# Rotary spatial ALD close to the axis: how does the radial ZnO profile respond to pressure, speed, slot width and position?

## Question

I am planning atomic layer deposition of ZnO on small glass coupons that lie on a turntable under a fixed gas head. The table makes 2 revolutions per second. Each revolution takes a coupon through one diethylzinc zone and one water zone, with purges between them.

The diethylzinc zone is a parallel-sided slot, 10 mm wide, whose centre line runs radially outward from the axis. The precursor partial pressure in it is 20 Pa and the temperature is 450 K. I compare the film thickness at two points of a coupon, 12 mm and 32 mm from the axis.

How are the degrees of saturation at these two points related? In which direction, and by how much, does the profile change if I

1. double the precursor pressure,
2. double the rotation rate,
3. double the slot width,
4. move the coupon outward,
5. replace the slot by a wedge?

I would like to see each sign argued before the numbers go in.

## Answer

All five responses follow from the dose that a point collects in one passage through the precursor zone. I derive the radial law for that dose first, then its response coefficients, and then apply them to each change.

### The model

The results hold under these premises.

- The precursor pressure at the surface is $p$ throughout the zone and zero outside it. The temperature $T$ is uniform.
- Uptake is irreversible, first-order Langmuir adsorption. A molecule striking the surface sticks with probability $s e$, where $e$ is the unfilled fraction of sites and $s$ is a constant.
- The water step goes to completion and restores the same site density $n_s$ in every cycle, on glass and on film alike. Each passage therefore starts at $e=1$.
- Each filled site adds one ZnO formula unit to a film of number density $n_f$.
- The slot, of width $w$, lies on one side of the axis and extends past the coupon. Every radius considered satisfies $r>w/2$.

For an ideal gas of molecular mass $m$, the Hertz–Knudsen impingement flux is $\Gamma=p/\sqrt{2\pi m k_BT}$. The site balance inside the zone is $n_s\,de/dt=-s\Gamma e$, so

$$e(t)=\exp(-kt),\qquad k=\frac{s\,p}{n_s\sqrt{2\pi m k_BT}} .$$

### The radial law

Measure the polar angle $\varphi$ from the centre line of the slot. A point at radius $r$ is inside the slot while $r|\sin\varphi|<w/2$ on that side of the axis. It crosses an angle

$$\theta(r)=2\arcsin\frac{w}{2r}.$$

At rotation rate $f$ the crossing takes a time $\theta/(2\pi f)$. The dimensionless dose $D$, the unfilled fraction at the exit and the growth per cycle $g$ are then

$$D(r)=\frac{k\,\theta(r)}{2\pi f},\qquad e=\exp(-D),\qquad g=g_{\rm sat}(1-e),\qquad g_{\rm sat}=\frac{n_s}{n_f}.$$

In the ratio of the doses at two radii, $k$ and $f$ cancel. Since $\ln e=-D$, this gives

$$\boxed{\,e_{\rm out}=e_{\rm in}^{\,q},\qquad q=\frac{\theta_{\rm out}}{\theta_{\rm in}}=\frac{\arcsin(w/2r_{\rm out})}{\arcsin(w/2r_{\rm in})}\,}$$

The exponent is fixed by geometry and lies between 0 and 1, so the outer point is the less saturated one. Expanding with $\arcsin x=x+x^3/6+\dots$ gives

$$q=\frac{r_{\rm in}}{r_{\rm out}}\left[1-\frac{w^2}{24}\left(\frac{1}{r_{\rm in}^2}-\frac{1}{r_{\rm out}^2}\right)+\dots\right].$$

For a narrow slot, $w\ll r_{\rm in}$, the law reduces to

$$e_{\rm out}=e_{\rm in}^{\,r_{\rm in}/r_{\rm out}} .$$

The series of $\arcsin(x)/x$ has positive coefficients, so this function increases with $x$, and $q<r_{\rm in}/r_{\rm out}$ at finite width. For a given $e_{\rm in}$, the narrow-slot form thus underestimates the unfilled fraction at the outer point.

I describe the profile by the thickness ratio

$$U=\frac{g_{\rm out}}{g_{\rm in}}=\frac{1-\exp(-qD_{\rm in})}{1-\exp(-D_{\rm in})},$$

where $U=1$ means equal thickness at the two points.

### Two response coefficients

The first coefficient says how strongly growth responds to dose:

$$h=\frac{d\ln g}{d\ln D}=\frac{D}{\exp D-1}.$$

Its reciprocal, $1+D/2+D^2/6+\dots$, increases with $D$. Hence $h$ falls from 1 at weak dose to 0 at saturation, and $h_{\rm out}>h_{\rm in}$.

The second says how strongly the crossing angle responds to geometry. Differentiating $\sin(\theta/2)=w/2r$ gives

$$B=\frac{\partial\ln\theta}{\partial\ln w}=-\frac{\partial\ln\theta}{\partial\ln r}=\frac{\tan(\theta/2)}{\theta/2}.$$

For $0<\theta<\pi$ this exceeds 1 and increases with $\theta$, so $B_{\rm in}>B_{\rm out}$. At fixed temperature, a small change of the settings therefore produces

$$\delta\ln g=h\left[\delta\ln p-\delta\ln f+B\,(\delta\ln w-\delta\ln r)\right],$$

and $\delta\ln U$ is the outer value of this expression minus the inner one. The outer point responds more to dose, while the inner point's dose responds more to geometry.

### The starting point

Take a molecular mass of 123.5 amu for diethylzinc, an assumed sticking coefficient $s$ of 0.002 and an assumed site density of 7 nm⁻². The numbers below are results for this model surface.

Assume also that the film has the density of wurtzite ZnO, with two formula units in a cell of volume $(\sqrt3/2)a^2c$. The compiled room-temperature lattice constants listed in arXiv:1206.3780 are $a$ = 3.25 Å and $c$ = 5.207 Å. They give $n_f$ = 42.0 nm⁻³ and $g_{\rm sat}$ = 0.167 nm. The rate constant is $k$ = 63.9 s⁻¹.

| Quantity | Inner point | Outer point |
|---|---|---|
| Crossing angle $\theta$ (rad) | 0.860 | 0.314 |
| Time in the slot (ms) | 68.4 | 25.0 |
| Dose $D$ | 4.37 | 1.59 |
| Unfilled fraction $e$ | 0.0127 | 0.203 |
| $h$ | 0.0561 | 0.406 |
| $B$ | 1.07 | 1.01 |

The exponent is $q$ = 0.365, against a radius ratio of 0.375. From the same $e_{\rm in}$, the narrow-slot form would give 0.194 for $e_{\rm out}$ instead of 0.203. The thickness ratio is $U$ = 0.807.

### 1. Double the pressure

**Reasoning.** Both doses rise by the same factor, so $q$ is unchanged. Both points grow more, and the outer one gains more because

$$\frac{\partial\ln U}{\partial\ln p}=h_{\rm out}-h_{\rm in}>0 .$$

Thus $U$ rises monotonically with pressure, from the limit $q$ at weak dose to 1 at saturation. In particular, $q<U<1$ for the slot at any finite positive dose.

**Calculation.** Doubling $D$ squares each unfilled fraction. With primes for the new values, $1-e^2=(1-e)(1+e)$ gives

$$\frac{g'}{g}=1+e,\qquad \frac{U'}{U}=\frac{1+e_{\rm out}}{1+e_{\rm in}} .$$

Growth per cycle rises by 1.3% at the inner point and by 20% at the outer point. The thickness ratio becomes 0.959.

To bring the outer unfilled fraction down to a target $e_*$, the pressure has to be multiplied by $\ln(1/e_*)/D_{\rm out}$. For a target of 0.01, that means 57.8 Pa.

### 2. Double the rotation rate

**Reasoning.** Pressure and rate enter the dose through $p/f$, so turning faster acts like lowering the pressure. Growth per cycle and $U$ both fall, while $q$ stays fixed. Growth per unit time, $fg$, moves the other way:

$$\frac{\partial\ln(fg)}{\partial\ln f}=1-h>0 .$$

The added cycles outweigh the loss per cycle, and they do so more strongly at the inner point, where $h$ is smaller.

**Calculation.** Halving $D$ replaces $e$ by $\sqrt e$, so

$$\frac{g'}{g}=\frac{1}{1+\sqrt e},\qquad \frac{f'g'}{fg}=\frac{2}{1+\sqrt e},\qquad \frac{U'}{U}=\frac{1+\sqrt{e_{\rm in}}}{1+\sqrt{e_{\rm out}}}.$$

Growth per cycle drops by 10% at the inner point and by 31% at the outer point. Growth per unit time rises by factors of 1.80 and 1.38, respectively. The thickness ratio falls to 0.619.

If you double $p$ and $f$ together, every dose is unchanged. You then get the starting profile at twice the growth per unit time.

### 3. Double the slot width

**Reasoning.** Because $B>1$, both doses more than double. The inner dose gains the larger factor, so $q$ falls. Two effects now compete: the higher dose flattens the profile, and the smaller exponent steepens it. Their balance is

$$\frac{\partial\ln U}{\partial\ln w}=h_{\rm out}B_{\rm out}-h_{\rm in}B_{\rm in}.$$

At weak dose both $h$ tend to 1, and the slope tends to $B_{\rm out}-B_{\rm in}<0$. There a wider slot makes the profile less uniform. The slope is positive when $h_{\rm out}/h_{\rm in}>B_{\rm in}/B_{\rm out}$.

A bound settles the sign for a full doubling. The new outer unfilled fraction is below $e_{\rm out}^2$, and the new inner growth is below $g_{\rm sat}$, so $U'>1-e_{\rm out}^2$. Comparing this with $U=(1-e_{\rm out})/(1-e_{\rm in})$ shows that

$$(1+e_{\rm out})(1-e_{\rm in})>1$$

is sufficient for an improvement. At your starting point the left side is 1.19, so $U$ must rise.

**Calculation.** The doubled slot, 20 mm wide, still satisfies $r_{\rm in}>w/2$. The inner dose is multiplied by 2.29 and the outer dose by 2.03. The exponent drops to 0.323, and the thickness ratio rises to 0.961.

At a pressure of 0.5 Pa, the same widening lowers $U$ from 0.378 to 0.350. Solving $U'=U$ between these two pressures locates a change of sign at 1.4 Pa.

### 4. Move the coupon outward

**Reasoning.** Add the same distance $\Delta$ to both radii. Each crossing angle shrinks, so both points grow less. For the ratio, with all quantities taken at the shifted radii,

$$\frac{\partial\ln U}{\partial\Delta}=\frac{h_{\rm in}B_{\rm in}}{r_{\rm in}}-\frac{h_{\rm out}B_{\rm out}}{r_{\rm out}} .$$

If the inner point is saturated enough that the first term is the smaller one, a small shift lowers $U$. For a large shift, the ratio of the radii tends to 1 and so does $q$. The bound $q<U<1$ then forces $U$ towards 1. A profile that first gets worse must therefore pass through a minimum of $U$ and recover.

**Calculation.** The initial slope is −0.0078 mm⁻¹, which is negative. A shift of 10 mm lowers $U$ to 0.778. The slope vanishes at a shift of 12 mm, where $U$ has a minimum of 0.778.

A shift of 100 mm gives $U$ = 0.876, above the starting value. This recovery comes with less growth: the outer point then gains 0.0533 nm per cycle, against 0.133 nm at the start.

### 5. Replace the slot by a wedge

**Reasoning.** Let the zone be bounded by two rays from the rotation axis with an opening angle $\theta_w$. Every circle about the axis crosses it in the same time, $\theta_w/(2\pi f)$. Then

$$q=1,\qquad e(r)=\exp\left(-\frac{k\,\theta_w}{2\pi f}\right),\qquad U=1$$

at any pressure and rotation rate. Changes 1 and 2 now alter the thickness without tilting the profile, and change 4 has no effect.

Choose $\theta_w$ equal to the slot's crossing angle at the mean radius $r_m=(r_{\rm in}+r_{\rm out})/2$. Since $\theta_{\rm out}<\theta_w<\theta_{\rm in}$, the inner point loses growth and the outer point gains.

**Calculation.** The opening angle is 0.459 rad. The chord across the wedge at radius $r$ is $2r\sin(\theta_w/2)=wr/r_m$, which is 5.45 mm at the inner point and 14.5 mm at the outer point. Inner growth falls by 8.6% and outer growth rises by 13%.

The unfilled fraction is 0.0972 at both points, so a flat profile under a wedge does not establish saturation. Reaching the target of 0.01 with this wedge takes 39.5 Pa, less than the 57.8 Pa needed at the outer point under the slot.

The radial law $g=g_{\rm sat}[1-\exp(-D(r))]$ gives the whole profile, plotted here for the starting point (20 Pa, 2 revolutions per second, a slot 10 mm wide) and for one change at a time, all at 450 K. Under the slot, growth falls outward from near saturation: faster rotation steepens the fall between the two marked points, while doubling the pressure or the width flattens it along two curves that almost coincide. The wedge gives a flat profile below $g_{\rm sat}$ = 0.167 nm, which crosses the starting curve at $r_m$ = 22 mm.

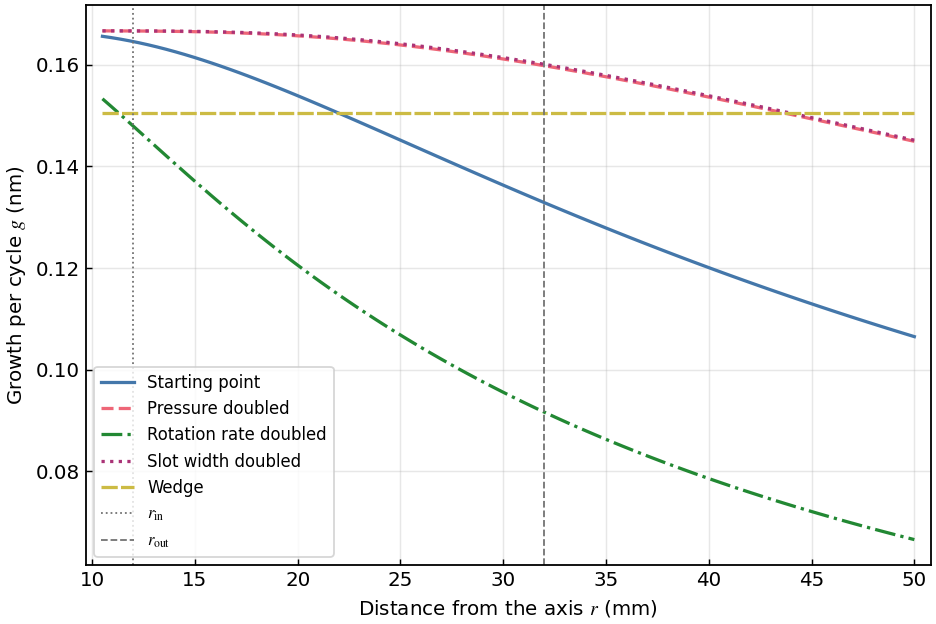

### All changes together

Each row changes one condition from the starting point, with growth given per cycle.

| Case | $q$ | $e_{\rm in}$ | $e_{\rm out}$ | $g_{\rm in}$ (nm) | $g_{\rm out}$ (nm) | $U$ |
|---|---|---|---|---|---|---|
| Starting point | 0.365 | 0.0127 | 0.203 | 0.165 | 0.133 | 0.807 |
| Pressure doubled | 0.365 | 1.61 × 10⁻⁴ | 0.0412 | 0.167 | 0.160 | 0.959 |
| Rotation rate doubled | 0.365 | 0.113 | 0.451 | 0.148 | 0.0916 | 0.619 |
| Slot width doubled | 0.323 | 4.48 × 10⁻⁵ | 0.0395 | 0.167 | 0.160 | 0.961 |
| Moved out by 10 mm | 0.520 | 0.0972 | 0.297 | 0.150 | 0.117 | 0.778 |
| Moved out by 100 mm | 0.848 | 0.635 | 0.680 | 0.0608 | 0.0533 | 0.876 |
| Wedge | 1 | 0.0972 | 0.0972 | 0.150 | 0.150 | 1 |